# Reaching far by doubling

The figure concerns a model strip of atoms, three rows wide, that starts at one end and never stops. Electrons hop between neighbouring atoms. The strip is divided into cells, each one column of three atoms, and the task is to compute how the end cell responds to an electron wave of a chosen energy. How much of the endless strip must the computer include?

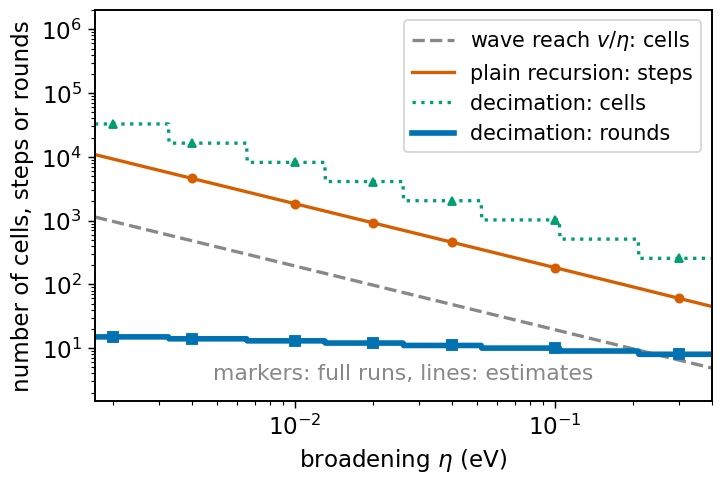

**The axes.** The horizontal axis shows the broadening $\eta$, from about 0.002 to 0.4 eV. This is a small number put into the calculation that makes waves fade as they travel. The vertical axis counts cells, steps or rounds, from about 1 to beyond a million. Both axes are logarithmic, so equal distances mean equal factors. Lines are estimates; markers are full runs of the calculation.

**The grey dashed line: how far a wave gets.** It falls straight from about 1000 cells at the left edge to about 5 at the right. This is the reach $L = v/\eta$, where $v$ measures the wave's speed. Over each distance $L$, the wave's amplitude shrinks by a factor $e \approx 2.7$. Ten times less broadening gives ten times the reach. Cells far beyond it hardly matter, so an endless strip can be treated with a finite effort.

**The orange line with circles: one cell at a time.** It runs parallel to the grey line, roughly one factor of ten higher. The plain method adds one cell per step until the answer stops changing, to about one part in $10^8$. News of the newest cell, number $N$, involves a wave going out and coming back, a path of $2N$ cells. So we need

$$e^{-2N/L} \approx 10^{-8}, \qquad N \approx 9.2\,L.$$

That factor of 9.2 is the gap between the two lines. Being parallel, they share one rule: halve the broadening and the steps double.

**The blue staircase with squares: doubling.** This lies low and almost flat, climbing from 8 at the right to 15 at the left, one unit per stair. It counts the rounds of a second method, called decimation. Each round removes every second cell, but first builds its influence into the cells that stay. The survivors are then linked across 2 original cells, then 4, then 8.

**The green dotted staircase with triangles: what the rounds stand for.** This is the highest of the four curves. It breaks at the same places as the blue one, but each of its stairs is a factor of 2, because $R$ rounds span $2^R$ cells. Decimation therefore covers more cells than the plain method, with far fewer repetitions.

## What it means

The staircases can be predicted from the grey line. Decimation stops when the link between surviving cells has faded to about $10^{-12}$ eV. This link is a one-way trip, so it needs about $27.6\,L$ cells. At $\eta = 10^{-2}$ eV the grey line stands near 200, which gives roughly 5500 cells. Doubling can't stop there: $2^{12} = 4096$ is too few, so it goes on to $2^{13} = 8192$. The green triangle above $10^{-2}$ sits just under the $10^4$ mark, as it should, and the blue square below it gives the exponent.

This also explains the stairs. The required distance grows smoothly as $\eta$ shrinks, but the number of rounds must be whole. Each time the required distance doubles, one more round is enough.

From the rightmost blue square to the leftmost, $\eta$ shrinks from 0.3 to 0.002 eV, a factor of 150. Since $\log_2 150 \approx 7.2$, about seven extra rounds are expected, and the staircase climbs by seven. The plain method would need about 150 times as many steps.

One round takes a few times more arithmetic than one plain step, so at the right edge the saving is modest. Towards the left, the widening gap between orange and blue makes that extra work unimportant.

All this holds for an energy at which waves can travel along the strip, as here. At an energy where they can't, they die out within a few cells even with tiny broadening: in the same model, 6 rounds were then enough at $\eta = 0.002$ eV. What sets the effort is how far a wave carries news of the strip back to its end. Adding cells singly pays for that distance itself; doubling pays only for its logarithm.

The calculation behind this needed 0.07 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
